# Total energy loss per electron–ion pair at a floating wall

How much energy must a discharge absorb for each electron–ion pair that it makes and then loses to a floating wall? For Maxwellian electrons and a collisionless sheath the answer derived here is

$$
\mathcal E_T=\mathcal E_c+T_e\left[\frac52+\frac12\ln\frac{M}{2\pi m}\right].
$$

The example is a plasma for ionised metal deposition, modelled with Cu⁺ as its one ion species and with $T_e=$ 2.5 V. You will reach the result twice. The first route counts what arrives at the wall, and the second counts what leaves the electron population. At each **Predict** prompt, cover the text below it and write down your answer before you read on.

## Conventions and the common setting

- The elementary charge is $e>0$, the electron mass $m$ and the ion mass $M$. Ions are singly charged.
- $T_e$ is in volts, so the thermal energy is $eT_e$. Every $\mathcal E$ is also in volts, and the corresponding energy is $e\mathcal E$.
- $\mathcal E_c$ is the energy that electrons give to heavy particles in collisions, per pair created. It contains the ionisation energy, excitation and elastic losses.
- $S$ is the number of pairs created per unit time. In steady state, with no recombination in the volume, $S$ pairs also reach the wall per unit time.
- The wall floats: at each point of it the electron and ion fluxes are equal. It absorbs every charged particle that arrives and emits none.
- The potential is constant in time. The source heats electrons alone, with absorbed power $P_{\rm abs}$, and $\mathcal E_T$ is defined by $P_{\rm abs}=eS\mathcal E_T$.
- Ions are born at rest and cross the presheath and the sheath without collisions.

## Route 1: count the energy that arrives at the wall

### Step 1. Set up the ledger

The static field $\mathbf E=-\nabla\phi$ pushes electrons back and pulls ions forward. Does it add energy to the plasma as a whole?

**Predict.** What is the total power $\int \mathbf J\cdot\mathbf E\,dV$ delivered by this field, if $\mathbf J$ is the net steady current density?

In steady state $\nabla\cdot\mathbf J=0$, hence $\mathbf J\cdot\mathbf E=-\nabla\cdot(\phi\mathbf J)$. The volume integral becomes a surface integral of $\phi\,\mathbf J\cdot\mathbf n$, which vanishes because no net current enters the floating wall. The static field therefore moves energy from electrons to ions and supplies none in total.

The absorbed power then leaves through collisions and as kinetic energy at the wall:

$$
\mathcal E_T=\mathcal E_c+\mathcal E_e+\mathcal E_i .
$$

Here $\mathcal E_e$ and $\mathcal E_i$ are the mean kinetic energies of an electron and an ion as they strike the wall. The ionisation energy released when the ion is neutralised there is already in $\mathcal E_c$, so it must not be added again.

### Step 2. Find the ion speed at the sheath edge

Put the sheath edge at $x=0$, with density $n_s$ for both species. Let $\chi(x)\ge0$ be the drop of potential below its value at the edge, and let all ions enter with speed $u_s$. Ion energy and flux conservation, together with the Boltzmann relation for electrons, give

$$
n_i=n_s\left(1+\frac{2e\chi}{Mu_s^2}\right)^{-1/2},\qquad n_e=n_s e^{-\chi/T_e}.
$$

Poisson's equation is $\chi''=(e/\varepsilon_0)(n_i-n_e)$. To first order in $\chi$,

$$
\chi''=\frac{en_s}{\varepsilon_0}\left(\frac1{T_e}-\frac{e}{Mu_s^2}\right)\chi .
$$

**Predict.** Which sign must the bracket not have, if $\chi$ is to rise steadily from the edge?

A negative bracket gives an oscillating $\chi$. A steady rise therefore requires $u_s\ge u_B$, where

$$
u_B=\sqrt{\frac{eT_e}{M}} .
$$

This route takes the marginal case $u_s=u_B$, in which the linear term vanishes. The next order then decides: $n_i-n_e=n_s(\chi/T_e)^2+\dots$, which is positive, so $\chi$ can still rise.

An ion at the edge has kinetic energy $\tfrac12Mu_B^2=\tfrac12eT_e$. Since it started at rest and met no collisions, it has fallen through a presheath drop of $T_e/2$.

### Step 3. Find the floating sheath drop

Let $V_s$ be the drop from the sheath edge to the wall. An electron moving towards the wall gets there if its normal velocity exceeds $v_c=\sqrt{2eV_s/m}$. With a Maxwellian at the edge, the electron flux is

$$
\Gamma_e=n_s\sqrt{\frac{m}{2\pi eT_e}}\int_{v_c}^{\infty}v_x\,e^{-mv_x^2/2eT_e}\,dv_x
=n_s\sqrt{\frac{eT_e}{2\pi m}}\;e^{-V_s/T_e}.
$$

The ion flux is $n_su_B$, and flux conservation carries it unchanged to the wall.

**Predict.** Set the two fluxes equal. Does $V_s$ depend on the density?

The factor $n_s$ cancels, and so does $\sqrt{eT_e}$. What remains is $e^{-V_s/T_e}=\sqrt{2\pi m/M}$, or

$$
V_s=\frac{T_e}{2}\ln\frac{M}{2\pi m}.
$$

### Step 4. Find the electron energy at the wall

The mean kinetic energy in a Maxwellian gas is $\tfrac32T_e$. The electrons that strike the wall are a selected group, and the sheath has slowed them.

**Predict.** Is their mean kinetic energy at the wall below, equal to or above $\tfrac32T_e$?

Write the normal energy at the edge as $eT_ew$, with $w=mv_x^2/(2eT_e)$. Because $v_x\,dv_x$ is proportional to $dw$, the flux is distributed as $e^{-w}dw$. With $a=V_s/T_e$, an electron that crosses the sheath keeps the normal energy $eT_e(w-a)$, whose mean is

$$
T_e\,\frac{\int_a^\infty(w-a)e^{-w}\,dw}{\int_a^\infty e^{-w}\,dw}=T_e .
$$

The result does not depend on $a$. The two transverse directions are neither selected nor slowed, and each contributes $T_e/2$. Hence

$$
\mathcal E_e=T_e+2\cdot\frac{T_e}{2}=2T_e ,
$$

which is above $\tfrac32T_e$.

### Step 5. Add the ion energy

The ion enters the sheath with $T_e/2$ and gains $V_s$ on the way to the wall:

$$
\mathcal E_i=\frac{T_e}{2}+V_s .
$$

**Predict.** Each electron that crossed the sheath lost $V_s$ there. Should a second $V_s$ be added to the ledger?

No. The ledger counts energies on arrival, and Step 1 showed that the field passes energy from electrons to ions with no net supply. The $V_s$ lost by the electron is the $V_s$ carried by the ion. The sum is therefore

$$
\mathcal E_T=\mathcal E_c+2T_e+\frac{T_e}{2}+\frac{T_e}{2}\ln\frac{M}{2\pi m},
$$

which is the stated result.

## Route 2: count the energy that leaves the electrons

Now forget the energies at the wall. Treat the electrons as a thermal reservoir with a slow leak, and ask how much energy one escaping electron removes. The answer will come from the temperature dependence of the leak rate, with no average over the escaping electrons.

### Step 1. Set up a different ledger

The plasma body has volume $\mathcal V$, uniform density $n_0$ and uniform potential. Let $\psi\ge0$ be the drop of potential below the body, with the value $\Phi$ at the wall. The total energy of an electron, in volts, is

$$
\varepsilon=\frac{mv^2}{2e}+\psi .
$$

Motion in the static potential conserves $\varepsilon$. All pairs are created in the body, where $\psi=0$, so a new electron brings no potential energy. In steady state the power absorbed by the electrons balances collisions and escape:

$$
\mathcal E_T=\mathcal E_c+\langle\varepsilon\rangle_{\rm esc}.
$$

**Predict.** Where is the ion energy in this ledger?

It is inside $\langle\varepsilon\rangle_{\rm esc}$. An escaping electron gives up $\Phi$ to the field, and an ion falling from the body to the wall takes up the same $\Phi$.

### Step 2. Find the ion flux from a choked flow

Let the ions leave the body through a converging channel of cross-section $A(s)$, where $s$ increases towards the wall and $dA/ds<0$. There is no ionisation in the channel. Ions start from rest at $\psi=0$, so their speed is $\sqrt{2e\psi/M}$. Quasineutrality and the Boltzmann relation set their density to $n_0e^{-\psi/T_e}$. The flux density is

$$
\Gamma(\psi)=n_0\sqrt{\frac{2e\psi}{M}}\;e^{-\psi/T_e}.
$$

**Predict.** The speed rises with $\psi$ and the density falls. At which $\psi$ is the flux density largest?

The logarithmic derivative is

$$
\frac{d\ln\Gamma}{d\psi}=\frac1{2\psi}-\frac1{T_e},
$$

which changes from positive to negative at $\psi=T_e/2$. Conservation of $\Gamma A$ along the channel then gives

$$
\left(\frac1{2\psi}-\frac1{T_e}\right)\frac{d\psi}{ds}=-\frac1A\frac{dA}{ds}.
$$

The right side is positive, so $\psi$ rises along the channel, and its slope diverges as $\psi\to T_e/2$. The quasineutral flow ends there, and this point is the sheath edge. The sheath is taken as thin, so that the wall area $A_w$ equals the channel area at the edge. The ion flux density at the wall is

$$
\Gamma_i=\Gamma(T_e/2)=n_0\,e^{-1/2}\sqrt{\frac{eT_e}{M}} .
$$

No expansion of Poisson's equation was needed.

The plot below shows the ion speed, the quasineutral density and their product, the flux density, against $\psi/T_e$; in these scaled units the curves are the same for every $T_e$ and $M$. The flux density peaks at $\psi=T_e/2$, where the speed is $u_B$ and the density has fallen to 0.607 $n_0$. Beyond the peak the curves only continue the quasineutral formulas, since the flow in the channel ends at the sheath edge.

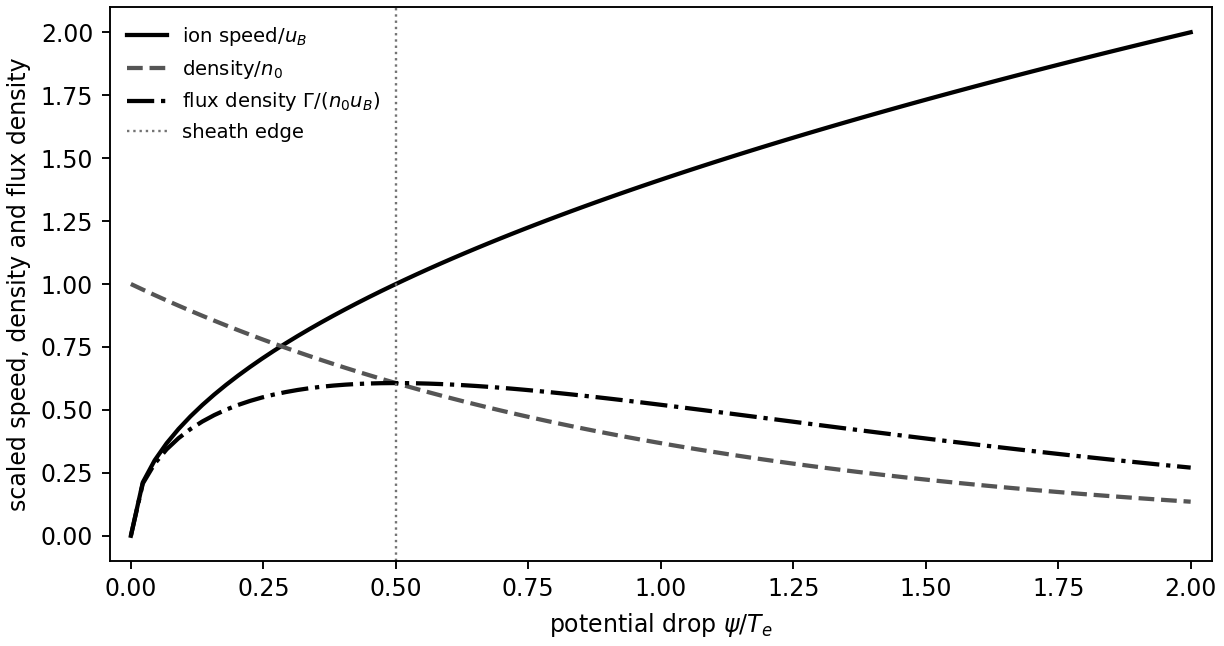

### Step 3. Find the leak rate

Let $\beta=1/T_e$. By Liouville's theorem the phase-space density is constant along a trajectory. Electrons that arrive at the wall from the body therefore have a density proportional to $e^{-\beta\varepsilon}$, with the same prefactor as in the body. Define

$$
R(\beta)=A_w\int_{v_x>0}v_x\,e^{-\beta(mv^2/2e+\Phi)}\,d^3v,\qquad
Z(\beta)=\mathcal V\int e^{-\beta mv^2/2e}\,d^3v .
$$

The escape rate per electron in the body is $k=R/Z$. The transverse integrals cancel, and the normal ones leave

$$
k=\frac{A_w}{\mathcal V}\sqrt{\frac{e}{2\pi m\beta}}\;e^{-\beta\Phi}.
$$

### Step 4. Read the energy from the slope of the rate

**Predict.** What does $-\partial\ln R/\partial\beta$ mean, if $\Phi$ is held fixed?

The derivative brings down a factor $\varepsilon$ under the integral. Dividing by $R$ gives the average of $\varepsilon$ over the electrons that reach the wall, so

$$
-\frac{\partial\ln R}{\partial\beta}=\langle\varepsilon\rangle_{\rm esc}.
$$

In the same way $-\partial\ln Z/\partial\beta$ is the mean energy in the body, which is $\tfrac32T_e$. Subtracting the two gives a form of Tolman's theorem:

$$
\langle\varepsilon\rangle_{\rm esc}=\frac32T_e-\left.\frac{\partial\ln k}{\partial\beta}\right|_{\Phi}.
$$

From Step 3, $\ln k=\text{const}-\tfrac12\ln\beta-\beta\Phi$. Its negative slope is $\tfrac12T_e+\Phi$, and therefore

$$
\langle\varepsilon\rangle_{\rm esc}=2T_e+\Phi .
$$

**Predict.** What would you get if you first inserted the floating condition, which makes $k$ proportional to $\beta^{-1/2}$, and then differentiated?

You would get $2T_e$, and the whole barrier $\Phi$ would be missing. The theorem compares Boltzmann weights in one given potential. The barrier must stay fixed during differentiation and may be replaced by its floating value afterwards.

### Step 5. Let the wall float

Equal losses require $kn_0\mathcal V=\Gamma_iA_w$, that is,

$$
\sqrt{\frac{eT_e}{2\pi m}}\;e^{-\Phi/T_e}=e^{-1/2}\sqrt{\frac{eT_e}{M}} .
$$

**Predict.** Solve for $\Phi$. Which term is the presheath?

Taking logarithms gives

$$
\Phi=\frac{T_e}{2}+\frac{T_e}{2}\ln\frac{M}{2\pi m}.
$$

The first term is the drop from the body to the sheath edge found in Step 2. The second is the sheath drop. Insert $\Phi$ in the ledger:

$$
\mathcal E_T=\mathcal E_c+2T_e+\Phi
=\mathcal E_c+T_e\left[\frac52+\frac12\ln\frac{M}{2\pi m}\right].
$$

The two routes agree term by term: $\mathcal E_i$ of Route 1 equals $\Phi$ of Route 2.

## The Cu⁺ plasma in numbers

Take $M=$ 63.546 amu and $T_e=$ 2.5 V. For the collisional loss use an assumed value $\mathcal E_c=$ 20 V. The total below depends on this assumption, so it belongs to the model plasma.

**Predict.** Which carries more kinetic energy to the wall, the electron or the ion?

| Quantity | Formula | Value |
|---|---|---|
| Ion speed at the sheath edge | $\sqrt{eT_e/M}$ | 1.95 km/s |
| Sheath drop | $\tfrac12T_e\ln(M/2\pi m)$ | 12.3 V |
| Electron energy at the wall | $2T_e$ | 5 V |
| Ion energy at the wall | $\tfrac12T_e+V_s$ | 13.5 V |
| Both together | $\mathcal E_e+\mathcal E_i$ | 18.5 V |
| Total loss per pair | $\mathcal E_T$ | 38.5 V |

The ion carries more. Its share of the kinetic energy delivered to the wall is 73.0 %.

Now turn the loss per pair into power. If the ions bring a current $I_i=eS$ to the wall, then $P_{\rm abs}=I_i\mathcal E_T$. For $I_i=$ 2 A the model plasma must absorb 77.1 W, although the net current to the wall is zero.

**Predict.** Keep $T_e$ and $\mathcal E_c$, and make the ion four times heavier. By how much does $\mathcal E_T$ change?

The logarithm grows by $\ln4$, so $\mathcal E_T$ rises by $\tfrac12T_e\ln4=T_e\ln2$, which is 1.73 V here.

## What each route assumes

**Both routes** use the common setting listed at the start and Maxwellian electrons with a single $T_e$. Both also use the full Boltzmann density near the wall, although the wall absorbs the fastest electrons and does not send them back. At the sheath edge, the part of a full Maxwellian with $v_x<-v_c$ is

$$
\frac12\,\mathrm{erfc}\sqrt{\frac{V_s}{T_e}} ,
$$

which is 0.0862 % in the example. Both derivations disregard this missing part.

**Route 1** assumes in addition:

- a planar sheath without ionisation, entered by ions of a single speed;
- the marginal speed $u_s=u_B$, since the expansion of Poisson's equation gives an inequality.

It needs no shape for the presheath. The arrival speed at the edge, combined with a collisionless start from rest, fixes the drop $T_e/2$.

**Route 2** assumes in addition:

- a plasma body of uniform potential, in which all pairs are created;
- a quasineutral, converging channel without ionisation, followed by a thin sheath;
- electron trajectories that connect every arriving velocity at the wall with the body, so that Liouville's theorem fixes the density there.

It needs no choice of the ion speed, because the choked flow selects $u_B$. Its power ledger needs no separate term for the ions, because their energy is the barrier $\Phi$ that the escaping electrons pay.